Why do flammability limits add as reciprocals if all limit flames are equally hot?

QUESTION

The exhaust of my carbon-film reactor carries hydrogen and methane, and I dilute it with air. Suppose that each fuel burns completely and that, at its lower limit, each gives the same flame temperature. I am told that the lower limit of the mixed fuel then follows from

1/L_mix = Σ yᵢ/Lᵢ,

where yᵢ is the share of fuel i among the fuels, with air left out of the count. Where do the reciprocals come from? A plain average of the limits looks just as natural to me. And does the fuel have to be a trace in the air for this to hold?

ANSWER

The reciprocals come from counting air. At its limit, one mole of fuel i sits in 1/Lᵢ moles of gas, so it comes with 1/Lᵢ − 1 moles of air. When fuels are mixed, these amounts of air add. Below are two derivations, one by an energy balance and one by pooling separate limit mixtures. Neither needs the fuel to be a trace, as long as there is enough oxygen to burn it.

Conventions and premises

All fractions are mole fractions. Lᵢ is the fraction of fuel i in the whole gas, fuel plus air, at its lower limit. In a mixture, x is the fraction of all fuels together in the whole gas, and the yᵢ satisfy Σ yᵢ = 1. The fraction of fuel i in the whole gas is therefore x yᵢ.

Every mixture starts at the same temperature T₀ and pressure, and is made with the same air. It burns at constant pressure without loss of heat, and kinetic energy is left out of the balance. The gases are ideal. Each fuel burns completely to the products it would give alone:

H₂ + ½ O₂ → H₂O (vapour)
CH₄ + 2 O₂ → CO₂ + 2 H₂O (vapour)

A lean mixture is at its limit when its flame temperature equals T₁, with T₁ > T₀. This T₁ is the same for each fuel alone and for their mixture.

DERIVATION 1: ENERGY BALANCE

Take one mole of unburned gas. It holds x moles of fuel and 1 − x moles of air. Three quantities are needed:

Qᵢ = heat released per mole of fuel i, with reactants and products both at T₀;
h = heat that warms one mole of air from T₀ to T₁;
sᵢ = heat that warms the products of one mole of fuel i from T₀ to T₁, minus the heat that would warm the oxygen it consumes over the same range.

The subtraction in sᵢ lets us count the air as if all of it were still there. The burned gas then needs the heat

(1 − x) h + x Σ yᵢ sᵢ

to reach T₁. The combustion supplies x Σ yᵢ Qᵢ. The flame temperature is T₁ when the two are equal:

x Σ yᵢ (Qᵢ − sᵢ) = (1 − x) h.   (1)

For fuel i alone, x = Lᵢ, and equation (1) becomes

Lᵢ (Qᵢ − sᵢ) = (1 − Lᵢ) h,

so that

Qᵢ − sᵢ = h (1/Lᵢ − 1).   (2)

The measured or calculated limit of a single fuel thus carries all the thermal data that the mixture needs from it. Put (2) into (1) and divide by h:

x Σ yᵢ (1/Lᵢ − 1) = 1 − x.

Because Σ yᵢ = 1, the left side is x Σ yᵢ/Lᵢ − x. The term −x cancels on both sides, which leaves

x Σ yᵢ/Lᵢ = 1.

The x that solves this is L_mix, hence 1/L_mix = Σ yᵢ/Lᵢ.

It remains to show that this is a lower limit, with cooler flames below it and hotter ones above. Let E be the heat supplied minus the heat needed to reach T₁. With (2),

E = x Σ yᵢ (Qᵢ − sᵢ) − (1 − x) h = h (x/L_mix − 1).

E is negative for x < L_mix and positive for x > L_mix. The enthalpy of the burned gas rises with temperature, so the flame is cooler than T₁ in the first case and hotter in the second, as long as the oxygen suffices.

At the limit itself it does suffice. Let X be the oxygen fraction of the air and νᵢ the moles of oxygen that one mole of fuel i consumes. Complete combustion of each single limit mixture requires νᵢ ≤ X (1/Lᵢ − 1). Multiplying by yᵢ and summing gives

Σ yᵢ νᵢ ≤ X (1/L_mix − 1),

which is the same condition for the mixture.

DERIVATION 2: POOLING LIMIT MIXTURES

This route needs no heats of combustion and no heat capacities. For each fuel, prepare a separate parcel of gas at its own limit, large enough to contain yᵢ moles of fuel. Since the fuel fraction is Lᵢ, the parcel holds yᵢ/Lᵢ moles of gas. Now bring all the parcels to one common burned state in two ways.

Path A: burn first, then pool. Each parcel is at its limit, so each burns to T₁. The burned parcels have the same temperature and pressure. Ideal gases in that condition mix without a change of temperature, and complete products do not react further. The pooled burned gas is at T₁.

Path B: pool first, then burn. The cold parcels all have temperature T₀ and the same pressure, so the pooled cold gas is also at T₀. Then it burns.

Both paths start from the same cold parcels. Both run at constant pressure without exchange of heat, so both conserve the total enthalpy. Both end with the same amounts of the same species, because every fuel burns completely to its own products. At fixed composition and pressure, the enthalpy rises with temperature, so equal enthalpy means equal temperature. Path B therefore also ends at T₁.

The pooled cold gas is thus a mixture with flame temperature T₁. Its composition can be read off:

fuel: Σ yᵢ = 1 mole, with shares yᵢ;
whole gas: Σ yᵢ/Lᵢ moles.

Its fuel fraction is 1/(Σ yᵢ/Lᵢ), which is the stated rule.

The same reasoning shows that this is the lower limit. A leaner mixture with the same fuel shares is the pooled gas plus extra air. Burn the pooled gas first and add the air afterwards: air at T₀ cools gas at T₁, so the end temperature is below T₁. By the equality of the two paths, burning the leaner mixture directly gives that same temperature.

Now take a richer mixture that still has enough oxygen. Adding air turns it into the pooled gas. If it burned to T₁ or less, the added cold air would bring the end temperature below T₁. But the pooled gas burns to T₁, so the richer mixture must burn to more than T₁.

A MODEL EXHAUST

To put numbers in, I use a model with constant molar heat capacities. The starting temperature is 300 K. The following values are assumed:

limit flame temperature T₁: 600 K
heat released by H₂: 240 kJ/mol
heat released by CH₄: 800 kJ/mol
heat capacity of air, c: 30 J/(mol K)
heat capacity of O₂: 31 J/(mol K)
heat capacity of H₂O vapour: 35 J/(mol K)
heat capacity of CO₂: 44 J/(mol K)
oxygen fraction of air, X: 0.21

Here T₁ acts as a chosen ceiling on the flame temperature. The limits below belong to this model and must not be used as flammability limits of the real gases.

With ΔT = T₁ − T₀, we have h = c ΔT and sᵢ = gᵢ ΔT, where

g(H₂) = c(H₂O) − ½ c(O₂),
g(CH₄) = c(CO₂) + 2 c(H₂O) − 2 c(O₂).

Equation (2) then gives

Lᵢ = c ΔT / (c ΔT + Qᵢ − gᵢ ΔT).

The results are

L(H₂) = 3.70 %, or 26.0 moles of air per mole of fuel;
L(CH₄) = 1.13 %, or 87.2 moles of air per mole of fuel.

Let hydrogen make up a share y(H₂) = 0.8 of the fuel and methane the remaining 0.2. The rule gives

L_mix = 1/[y(H₂)/L(H₂) + y(CH₄)/L(CH₄)] = 2.55 %.

Each mole of this mixed fuel needs 38.2 moles of air to come down to the limit. That is the average of the two amounts of air above, weighted with the fuel shares.

What about your plain average? Weighted with the same shares, it gives 3.19 %, which is larger than L_mix. The flame temperature at any lean composition of the model is

T = T₀ + x Σ yᵢ Qᵢ / [(1 − x) c + x Σ yᵢ gᵢ].

At the plain average this is 676 K, above the ceiling. The plain average averages fuel fractions, while the balance requires an average of the gas volume per mole of fuel.

The fuel fraction in the whole gas, as given by the reciprocal rule and by the plain average, is plotted against the hydrogen share y(H₂), with T₀ = 300 K and T₁ = 600 K held fixed. The two curves meet only at the pure fuels. For every mixture in between, the plain average lies above L_mix.

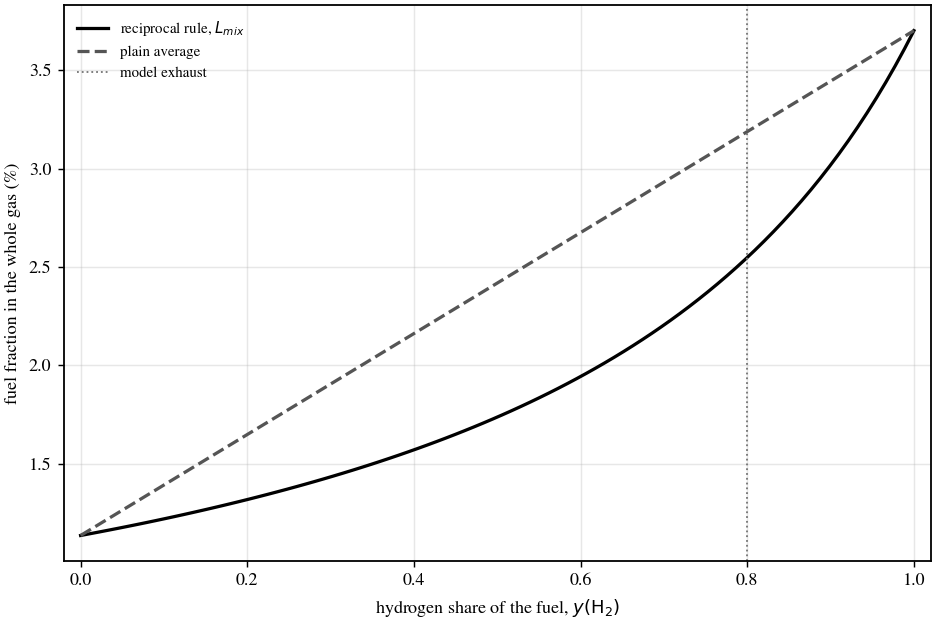

The rule also tells you how to judge two gas readings. Let xᵢ = x yᵢ be the fraction of fuel i in the whole gas. Multiplying the rule by x gives

x/L_mix = Σ xᵢ/Lᵢ.

The flame temperature stays below T₁ if this sum is below 1. Suppose the diluted exhaust reads 2.5 % hydrogen and 0.7 % methane. Each reading is below its own limit in the model. Yet the sum is 1.29, which exceeds 1, and the flame temperature is 688 K. Checking each gas separately would have passed a mixture that breaks the ceiling.

One caution follows from the mixing itself. These numbers describe the uniformly mixed stream. Where undiluted fuel meets air, the local fuel fraction runs continuously from 1 down to 0 and so passes through values above L_mix. A final stream below the limit does not make the mixing zone safe.

WHAT EACH ROUTE ASSUMES

Both routes use the premises stated at the start: the same air, initial temperature and pressure; adiabatic combustion at constant pressure; ideal gases; complete combustion with enough oxygen; and one limit flame temperature for the single fuels and the mixture.

Derivation 1 uses the additivity of heat. The heat released is a sum over fuels, and the heat taken up is a sum over gases. "Independent" burning means here that Qᵢ and sᵢ do not depend on which other fuel is present. The common T₁ enters where h cancels: with a different limit temperature for each fuel, equation (2) would contain a different h for each, and the division by h would fail. The heat capacities may vary with temperature, since h and sᵢ are total heats between T₀ and T₁.

Derivation 2 uses enthalpy as a function of state. It needs ideal mixing at both temperatures: at T₀, so that the pooled cold gas starts where the single mixtures started, and at T₁, so that pooling the burned gases leaves their temperature unchanged. "Independent" burning means here that the final amounts of all species are the same on both paths. The common T₁ enters where the burned parcels meet at equal temperature.

The second route also shows what remains if the single fuels have different limit temperatures. The burned parcels then pool to a temperature between the lowest and the highest of them. The reciprocal rule still names a mixture with that intermediate flame temperature, but whether this mixture is at its limit can no longer be deduced from the premises. For hydrogen and methane, the common limit temperature is therefore a condition to be established before the rule is used to set a safety limit.

Neither route assumes that the fuel is a trace. The volume taken up by the fuel and the heat capacity of its products were both kept. What "dilute" has to supply is enough oxygen for complete combustion.